# Appendix A. The relativistic contact term as an average over the Thomson radius

## A.1 Premises and conventions

SI units are used. The electron has mass $m$ and charge $-e$ with $e>0$. The Bohr magneton is $\mu_B=e\hbar/2m$, the fine-structure constant is $\alpha=e^2/4\pi\varepsilon_0\hbar c$, and the Bohr radius is $a_0=\hbar/mc\alpha$. The vector $\boldsymbol\sigma$ collects the Pauli matrices, $\hat{\mathbf r}=\mathbf r/r$, and a prime denotes $d/dr$. The derivation rests on five premises.

1. One electron obeys the Dirac equation with a spherical potential energy $V(r)$ that is smooth for $r>0$ and vanishes at infinity. Its energy $E$ is counted from the rest energy, and $2mc^2+E-V>0$ at all radii.
2. The nucleus is a fixed point charge $Ze$: the product $rV(r)$ is analytic at the origin, with the value $-Ze^2/4\pi\varepsilon_0$ there.
3. The nucleus carries a point magnetic dipole $\boldsymbol\mu_I$, treated as a classical vector and to first order.
4. The electron is in a bound s state.
5. The charge satisfies $Z\alpha<\sqrt3/2$. This covers the elements up to bismuth, for which $Z\alpha$ = 0.606.

The Thomson radius $r_T$ and the exponent $\lambda$ are defined by

$$
r_T=\frac{Ze^2}{4\pi\varepsilon_0mc^2}=Z\alpha\,\frac{\hbar}{mc}=Z\alpha^2a_0,\qquad \lambda=\sqrt{1-Z^2\alpha^2}. \tag{A1}
$$

The nuclear potential energy is then $-mc^2r_T/r$, so its magnitude equals the rest energy at $r=r_T$. Premise 5 is equivalent to $\lambda>1/2$.

## A.2 Elimination of the small component

Without the nuclear dipole, the large component $\phi$ and the small component $\chi$ satisfy

$$
(E-V)\,\phi=c\,\boldsymbol\sigma\cdot\mathbf p\,\chi,\qquad (2mc^2+E-V)\,\chi=c\,\boldsymbol\sigma\cdot\mathbf p\,\phi .
$$

By premise 1 the second equation can be solved for $\chi$:

$$
\chi=\frac{S(r)}{2mc}\,\boldsymbol\sigma\cdot\mathbf p\,\phi,\qquad S(r)=\left[1+\frac{E-V(r)}{2mc^2}\right]^{-1}. \tag{A2}
$$

The function $S$ is kept unexpanded, because $(E-V)/2mc^2$ grows without bound at the nucleus. We insert (A2) into the first equation and use the Pauli identity

$$
(\boldsymbol\sigma\cdot\mathbf a)(\boldsymbol\sigma\cdot\mathbf b)=\mathbf a\cdot\mathbf b+i\boldsymbol\sigma\cdot(\mathbf a\times\mathbf b).
$$

Since $\mathbf p\times S\mathbf p=-i\hbar(S'/r)\,\mathbf L$ with $\mathbf L=\mathbf r\times\mathbf p$, the result is

$$
\frac1{2m}\left[\mathbf p\cdot S\,\mathbf p+\frac{\hbar S'}{r}\,\boldsymbol\sigma\cdot\mathbf L\right]\phi+V\phi=E\phi . \tag{A3}
$$

The scalar-relativistic equation is defined as (A3) without the spin–orbit term. That term annihilates an s state, so the scalar-relativistic and Dirac s solutions coincide. With a constant unit spinor $\xi$ and a real radial function $g$, they are

$$
\phi=\frac{g(r)}{\sqrt{4\pi}}\,\xi,\qquad \chi=-i\,\frac{f(r)}{\sqrt{4\pi}}\,(\boldsymbol\sigma\cdot\hat{\mathbf r})\,\xi,\qquad f=\frac{\hbar S}{2mc}\,g', \tag{A4}
$$

where $g$ obeys

$$
-\frac{\hbar^2}{2m}\,\frac1{r^2}\left(r^2Sg'\right)'=(E-V)\,g . \tag{A5}
$$

The normalisation includes both components, $\int_0^\infty(g^2+f^2)\,r^2dr=1$. Throughout, the s density means the density of the large component in this normalisation, $n(r)=g^2/4\pi$.

## A.3 The s density at the nucleus

Premise 2 gives $E-V=mc^2r_T/r+O(1)$ and hence $S=2r/r_T+O(r^2)$ near the origin. The origin is therefore a regular singular point of (A5). Keeping the leading power on each side and using $mcr_T/\hbar=Z\alpha$, we find

$$
\frac1{r^2}\left(r^3g'\right)'+Z^2\alpha^2\,\frac gr=0 .
$$

The trial form $g=r^\gamma$ yields $\gamma(\gamma+2)+Z^2\alpha^2=0$, with the roots $\gamma=-1\pm\lambda$. The lower root makes the norm integrand behave as $r^{-2\lambda}$, which is not integrable for $\lambda>1/2$. The upper root remains, and

$$
g\propto r^{\lambda-1},\qquad \frac fg\to-\frac{1-\lambda}{Z\alpha},\qquad n(r)\simeq C\,r^{2\lambda-2}\qquad(r\to0), \tag{A6}
$$

with a constant $C>0$. The ratio $f/g$ follows from (A4). The exponent depends on $Z$, but neither on $E$ nor on the regular part of $V$.

Since $\lambda<1$, the density diverges at the nucleus. An operator proportional to $\delta(\mathbf r)$ thus has no finite expectation value in this state, and the magnetic coupling has to be derived from the same equation as the orbital.

## A.4 The hyperfine operator

The nuclear dipole has the vector potential

$$
\mathbf A=\frac{\mu_0}{4\pi}\,\frac{\boldsymbol\mu_I\times\hat{\mathbf r}}{r^2},\qquad \nabla\cdot\mathbf A=0,\qquad \hat{\mathbf r}\cdot\mathbf A=0 .
$$

The substitution $\mathbf p\to\mathbf p+e\mathbf A$ adds the term $ec\,\boldsymbol\sigma\cdot\mathbf A$, which couples the two components. We take $\xi$ to be an eigenspinor of $\boldsymbol\sigma\cdot\boldsymbol\mu_I$; by axial symmetry this diagonalises the perturbation within the twofold level. The first-order shift is

$$
\Delta E=ec\int\left(\phi^\dagger\,\boldsymbol\sigma\cdot\mathbf A\,\chi+\chi^\dagger\,\boldsymbol\sigma\cdot\mathbf A\,\phi\right)d^3r . \tag{A7}
$$

By (A6) the radial integrand behaves as $r^{2\lambda-2}$, which is integrable for $\lambda>1/2$. We may therefore remove a ball of radius $\rho$ around the nucleus and let $\rho\to0$ at the end.

We insert (A2) and integrate the second term by parts, so that $\mathbf p$ acts to the right. The surface term on the small sphere is proportional to $\rho^2|\mathbf A|\,Sg^2\propto\rho^{2\lambda-1}$ and vanishes in the limit. The point $r=0$ thus contributes nothing, and $\Delta E=\langle\phi|H_{\rm hf}|\phi\rangle$ with

$$
H_{\rm hf}=\frac e{2m}\left[(\boldsymbol\sigma\cdot\mathbf A)\,S\,(\boldsymbol\sigma\cdot\mathbf p)+(\boldsymbol\sigma\cdot\mathbf p)\,S\,(\boldsymbol\sigma\cdot\mathbf A)\right],\qquad r>0 .
$$

The divergence of $S\mathbf A$ is zero, because $\nabla S$ is radial. The Pauli identity then turns the two products into

$$
(\boldsymbol\sigma\cdot\mathbf A)\,S\,(\boldsymbol\sigma\cdot\mathbf p)=S\,\mathbf A\cdot\mathbf p+iS\,\boldsymbol\sigma\cdot(\mathbf A\times\mathbf p),
$$

$$
(\boldsymbol\sigma\cdot\mathbf p)\,S\,(\boldsymbol\sigma\cdot\mathbf A)=S\,\mathbf A\cdot\mathbf p-iS\,\boldsymbol\sigma\cdot(\mathbf A\times\mathbf p)+\hbar\,\boldsymbol\sigma\cdot[\nabla\times(S\mathbf A)] .
$$

The terms in $\mathbf A\times\mathbf p$ cancel in the sum, which leaves

$$
H_{\rm hf}=\frac em\,S\,\mathbf A\cdot\mathbf p+\mu_B\,\boldsymbol\sigma\cdot\left[S\,\nabla\times\mathbf A+S'\,\hat{\mathbf r}\times\mathbf A\right]. \tag{A8}
$$

To separate the isotropic part, define $\mathbf D=3\hat{\mathbf r}(\hat{\mathbf r}\cdot\boldsymbol\mu_I)-\boldsymbol\mu_I$, whose average over directions is zero. For $r>0$,

$$
\nabla\times\mathbf A=\frac{\mu_0}{4\pi}\frac{\mathbf D}{r^3},\qquad
\hat{\mathbf r}\times\mathbf A=\frac{\mu_0}{4\pi}\frac{\boldsymbol\mu_I-\hat{\mathbf r}(\hat{\mathbf r}\cdot\boldsymbol\mu_I)}{r^2}=\frac{\mu_0}{4\pi}\frac{2\boldsymbol\mu_I-\mathbf D}{3r^2}. \tag{A9}
$$

With $\mathbf A\cdot\mathbf p=(\mu_0/4\pi)\,\boldsymbol\mu_I\cdot\mathbf L/r^3$, the operator (A8) becomes a sum of an orbital, a dipolar and a contact term:

$$
H_{\rm hf}=\frac{\mu_0\mu_B}{4\pi}\left[\frac{2S}{\hbar r^3}\,\boldsymbol\mu_I\cdot\mathbf L+\left(\frac S{r^3}-\frac{S'}{3r^2}\right)\boldsymbol\sigma\cdot\mathbf D\right]+\frac{2\mu_0}3\,\mu_B\,\boldsymbol\sigma\cdot\boldsymbol\mu_I\;\delta_T(r), \tag{A10}
$$

$$
\delta_T(r)=\frac{S'(r)}{4\pi r^2}. \tag{A11}
$$

In an s state the orbital term vanishes because $\mathbf L\phi=0$, and the dipolar term vanishes on angular integration. The contact term carries the whole shift. Defining the hyperfine field by $\Delta E=-\boldsymbol\mu_I\cdot\mathbf B_{\rm hf}$ and writing $\langle\boldsymbol\sigma\rangle=\xi^\dagger\boldsymbol\sigma\xi$, we obtain

$$
\mathbf B_{\rm hf}=-\frac{2\mu_0}3\,\mu_B\,\langle\boldsymbol\sigma\rangle\,\langle\delta_T\rangle,\qquad
\langle\delta_T\rangle=\int\delta_T\,n\,d^3r=\frac1{4\pi}\int_0^\infty S'g^2\,dr . \tag{A12}
$$

This is the Fermi contact formula with the point value $n(0)$ replaced by an integral of $n$ over the kernel $\delta_T$.

## A.5 The kernel of a Coulomb potential

We now take $V=-mc^2r_T/r$ in the kernel and write $\epsilon=E/2mc^2$. Equations (A2) and (A11) give

$$
S=\frac r{(1+\epsilon)\,r+r_T/2},\qquad \delta_T=\frac1{4\pi r^2}\,\frac{r_T/2}{\left[(1+\epsilon)\,r+r_T/2\right]^2}. \tag{A13}
$$

The total weight of this kernel is $S(\infty)-S(0)=1/(1+\epsilon)$. With the further premise $\epsilon=0$ it takes the form of Blügel et al.,

$$
\boxed{\;\delta_T(r)=\frac1{4\pi r^2}\,\frac{r_T/2}{(r+r_T/2)^2}\;} \tag{A14}
$$

At every radius the ratio of (A13) to (A14) lies between $1$ and $(1+\epsilon)^{-2}$. For a given density, the ratio of the two averages therefore lies between the same bounds.

**Weight and range.** The kernel (A14) is positive and has unit weight. The weight inside a sphere of radius $r$ is $S(r)=r/(r+r_T/2)$. One half of it lies within $r_T/2$ and two thirds lie within $r_T$, so $\langle\delta_T\rangle$ is an average of the density on the scale of the Thomson radius.

**Non-relativistic limit.** Let $c\to\infty$ at fixed $e$, $m$, $\hbar$, $\varepsilon_0$ and $E$, so that $r_T$ and $\epsilon$ vanish as $c^{-2}$. Let $q(\mathbf r)$ be a bounded continuous test function with spherical average $\bar q(r)$. The substitution $u=2r/r_T$ gives

$$
\int\delta_T\,q\,d^3r=\int_0^\infty\frac{\bar q(r_Tu/2)}{(1+u)^2}\,du\;\longrightarrow\;q(\mathbf 0). \tag{A15}
$$

The limit follows by dominated convergence, since the integrand is bounded by $\sup|q|/(1+u)^2$ and $\int_0^\infty(1+u)^{-2}du=1$. Hence $\delta_T\to\delta(\mathbf r)$ as a distribution.

**Finiteness.** At finite $c$ the slope $S'$ tends to $2/r_T$ at the origin. The integrand of (A12) then behaves as $r^{2\lambda-2}$, and the average is finite for $\lambda>1/2$. For the leading power in (A6) it is Euler's beta integral:

$$
\int\delta_T\,C\,r^{2\lambda-2}\,d^3r=C\left(\frac{r_T}2\right)^{2\lambda-2}\int_0^\infty\frac{u^{2\lambda-2}}{(1+u)^2}\,du
=C\left(\frac{r_T}2\right)^{2\lambda-2}\frac{2\pi(1-\lambda)}{\sin[2\pi(1-\lambda)]}. \tag{A16}
$$

The last step uses the value $\Gamma(2\lambda-1)\,\Gamma(3-2\lambda)$ of the integral and the reflection formula. The right-hand side has a pole at $\lambda=1/2$, which is the boundary set by premise 5.

## A.6 Four-component form and the 1s state

The product $Sg^2$ vanishes at the origin as $r^{2\lambda-1}$, and it vanishes at infinity. Integrating (A12) by parts and using (A4), we obtain

$$
\langle\delta_T\rangle=-\frac1{2\pi}\int_0^\infty S\,g\,g'\,dr=-\frac{mc}{\pi\hbar}\int_0^\infty g\,f\,dr . \tag{A17}
$$

The same form follows directly from (A7). With (A4), the integrand of (A7) is $-2gf\,\langle\boldsymbol\sigma\rangle\cdot(\hat{\mathbf r}\times\mathbf A)/4\pi$. The angular average of (A9) then gives

$$
\Delta E=-\frac{\mu_0ec}{3\pi}\,\langle\boldsymbol\sigma\rangle\cdot\boldsymbol\mu_I\int_0^\infty g\,f\,dr,
$$

which agrees with (A12) and (A17) in sign and magnitude.

For the Coulomb potential, substitution shows that (A5) has the nodeless solution

$$
g=N\,r^{\lambda-1}e^{-kr},\qquad k=Z/a_0,\qquad E=mc^2(\lambda-1).
$$

Here $1+\epsilon=(1+\lambda)/2$ and $kr_T=1-\lambda^2$, so (A4) and (A13) give $f=-(1-\lambda)\,g/Z\alpha$ at all radii. Then $g^2+f^2=2g^2/(1+\lambda)$, and the normalisation fixes $N^2=(1+\lambda)(2k)^{2\lambda+1}/2\Gamma(2\lambda+1)$. Equation (A17) yields

$$
\langle\delta_T\rangle_{1s}=\frac{1-\lambda}{\pi r_T}\,\frac{N^2\,\Gamma(2\lambda-1)}{(2k)^{2\lambda-1}}=\frac{Z^3}{\pi a_0^3}\,\frac1{\lambda(2\lambda-1)}. \tag{A18}
$$

As $c\to\infty$ this tends to the Schrödinger contact density $Z^3/\pi a_0^3$. The limit (A15), proved for a fixed bounded function, thus also holds for this unbounded density, which itself depends on $c$.

## A.7 Reconstruction from partial waves

In the projector augmented-wave representation, the orbital equals a smooth pseudo-orbital $\tilde\phi$ outside a sphere of radius $r_c$. Inside the sphere we assume a complete expansion $g=\sum_ic_ig_i$ in a finite set of real all-electron s partial waves. The coefficients $c_i=\langle\tilde p_i|\tilde\phi\rangle$ are the overlaps with the projectors $\tilde p_i$ and are taken real. Splitting the integral (A12) at $r_c$, with the kernel (A14), gives

$$
\langle\delta_T\rangle=\frac1{4\pi}\sum_{ij}c_ic_j\int_0^{r_c}\frac{r_T/2}{(r+r_T/2)^2}\,g_i\,g_j\,dr+R,\qquad
0\le R\le\frac{r_T}{2r_c+r_T}\,\sup_{r>r_c}n . \tag{A19}
$$

The bound on the outer part $R$ is the kernel weight $1-S(r_c)$ outside the sphere, multiplied by the largest density there.

Each $g_i$ is taken to be the regular solution of (A5) at its own reference energy. The exponent in (A6) is independent of that energy, so every product $g_ig_j$ behaves as $r^{2\lambda-2}$ and every integral in (A19) is finite. These integrals depend on the partial waves and on $r_T$; the pseudo-orbital enters the sum through the coefficients.

## A.8 The Coulomb partial wave at zero energy

For $V=-mc^2r_T/r$ and $E=0$, the kernel is (A14) and the average can be found in closed form. In terms of $P=rg$ and $Q=rf$, equations (A4) and (A5) read

$$
rP'-P=\left(\frac{2mc}\hbar\,r+Z\alpha\right)Q,\qquad rQ'+Q=-Z\alpha\,P .
$$

We set $x=\sqrt{8Zr/a_0}$, so that $r\,d/dr=(x/2)\,d/dx$ and $2mcr/\hbar=x^2/4Z\alpha$. Eliminating $P$ gives Bessel's equation,

$$
x^2\frac{d^2Q}{dx^2}+x\frac{dQ}{dx}+(x^2-4\lambda^2)\,Q=0 .
$$

The solution with the behaviour (A6) is

$$
Q=-Z\alpha K\,J_{2\lambda}(x),\qquad P=K\,w(x),\qquad
w=\frac x2\frac{dJ_{2\lambda}}{dx}+J_{2\lambda}=\frac x2\,J_{2\lambda-1}+(1-\lambda)\,J_{2\lambda}. \tag{A20}
$$

This wave is not square integrable. Its amplitude $K$ is a free coefficient, to be supplied by the bound orbital whose inner part it represents.

At large $x$, $w\simeq\sqrt{x/2\pi}\,\cos(x-\pi\lambda+\pi/4)$, with an envelope independent of $\lambda$. We therefore compare relativistic and non-relativistic waves at equal $K$, that is, at equal outer envelope. For $\lambda=1$, $w=(x/2)J_1\simeq x^2/4$ near the origin, so the non-relativistic wave has $g(0)=2KZ/a_0$ and the contact density

$$
n_0=\frac{K^2Z^2}{\pi a_0^2}.
$$

In units of $n_0$ the relativistic density and its leading power are

$$
\frac{n(r)}{n_0}=\left[\frac{4w(x)}{x^2}\right]^2\simeq\left[\frac{1+\lambda}{\Gamma(2\lambda+1)}\right]^2\left(\frac{2Zr}{a_0}\right)^{2\lambda-2}\qquad(r\to0). \tag{A21}
$$

The envelope of $g$ falls as $r^{-3/4}$, so $Sg^2$ vanishes at infinity and (A17) applies. With $dr/r^2=16Z\,dx/a_0x^3$ it becomes

$$
\langle\delta_T\rangle=16\,n_0\int_0^\infty\left[\frac1{4x^2}\frac{d(J_{2\lambda}^2)}{dx}+\frac{J_{2\lambda}^2}{x^3}\right]dx=24\,n_0\int_0^\infty\frac{J_{2\lambda}^2}{x^3}\,dx .
$$

The second equality is an integration by parts, whose boundary term vanishes at the origin as $x^{4\lambda-2}$. The Weber–Schafheitlin integral $\int_0^\infty J_\nu^2\,x^{-3}dx=1/[4\nu(\nu^2-1)]$, valid for $\nu>1$, applies with $\nu=2\lambda$ and gives

$$
\langle\delta_T\rangle=F\,n_0,\qquad F=\frac3{\lambda(4\lambda^2-1)}. \tag{A22}
$$

The factor $F$ exceeds one for $1/2<\lambda<1$ and tends to one as $c\to\infty$.

## A.9 Numerical illustration: the 6s electron of caesium

We model the 6s orbital of the Cs atom, $Z$ = 55, by the wave (A20). The model assumes a point nucleus, an unscreened Coulomb potential and $E=0$ throughout the integral (A12). The screened outer part of the atom, which determines the normalisation, enters through one assumed parameter, $n_0$ = 2.5 $a_0^{-3}$. The results below are those of this model.

Equation (A1) gives $Z\alpha$ = 0.4014 and $\lambda$ = 0.9159. The Thomson radius is 1.55 × 10⁻¹³ m, or 0.00293 $a_0$. The density diverges with the exponent $2\lambda-2$ = −0.168. Close to the nucleus, a point value of $n$ therefore grows by a factor of 1.47 each time the sampling radius is divided by ten. The table lists the enclosed kernel weight and the two expressions in (A21).

| $r/r_T$ | Enclosed weight $S(r)$ | $n/n_0$, full wave | $n/n_0$, leading power |
|---|---|---|---|
| 0.001 | 0.00200 | 4.78 | 4.78 |
| 0.01 | 0.0196 | 3.24 | 3.25 |
| 0.1 | 0.167 | 2.13 | 2.20 |
| 0.5 | 0.500 | 1.41 | 1.68 |
| 1 | 0.667 | 1.05 | 1.50 |
| 5 | 0.909 | 0.138 | 1.14 |

Quadrature of the full density against the kernel (A14) gives $\langle\delta_T\rangle/n_0$ = 1.3904, and the closed form (A22) gives $F$ = 1.3904. The sphere of radius $a_0/Z$ holds 92.5 % of the kernel weight and supplies 99.93 % of the average.

The leading power alone, averaged with (A16), gives 1.76 $n_0$. This is larger than $Fn_0$, because the tail of the kernel reaches radii at which the full density has fallen below the power law. The non-relativistic density, averaged over the same kernel, gives 0.726 $n_0$, which is smaller than $n_0$. The enhancement $F$ thus results from using the kernel together with the full relativistic radial function.

The plot below shows these three densities, at equal outer envelope, and the enclosed kernel weight $S(r)$ against $r/r_T$ for $Z$ = 55 and $E=0$; the horizontal line marks the average $F$ = 1.39. The full density follows the diverging power law close to the nucleus, where the non-relativistic density levels off at $n_0$. At $r_T/2$, with half of the kernel weight still outside, it has already dropped to 1.41 $n_0$, against 1.68 $n_0$ for the leading power.

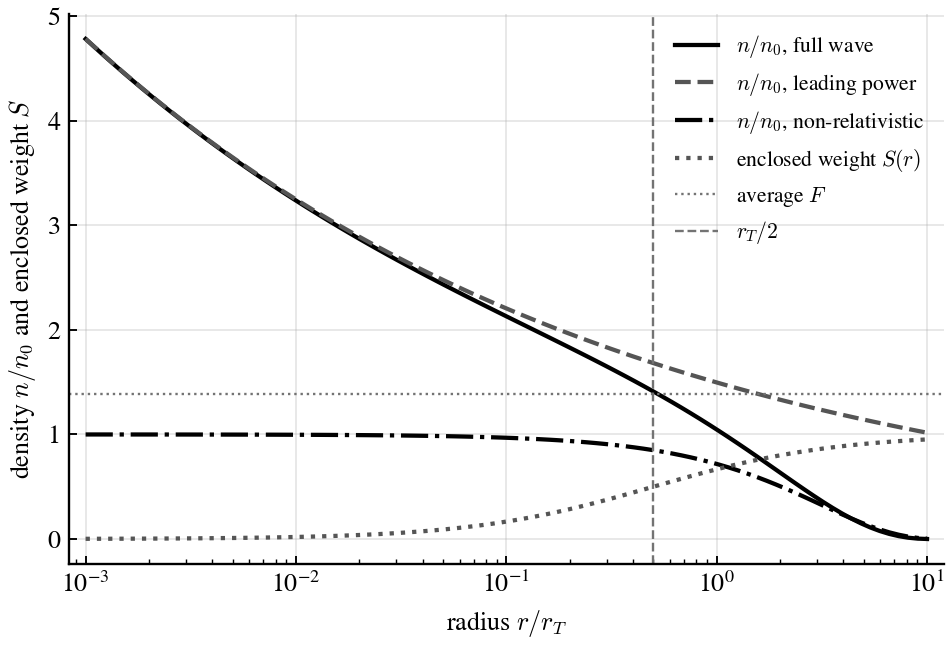

With the assumed $n_0$, the averaged density is $\langle\delta_T\rangle$ = 3.48 $a_0^{-3}$. By (A12) the hyperfine field of the model 6s electron is antiparallel to its spin and has the magnitude 182 T, against 131 T for the non-relativistic wave of the same outer envelope.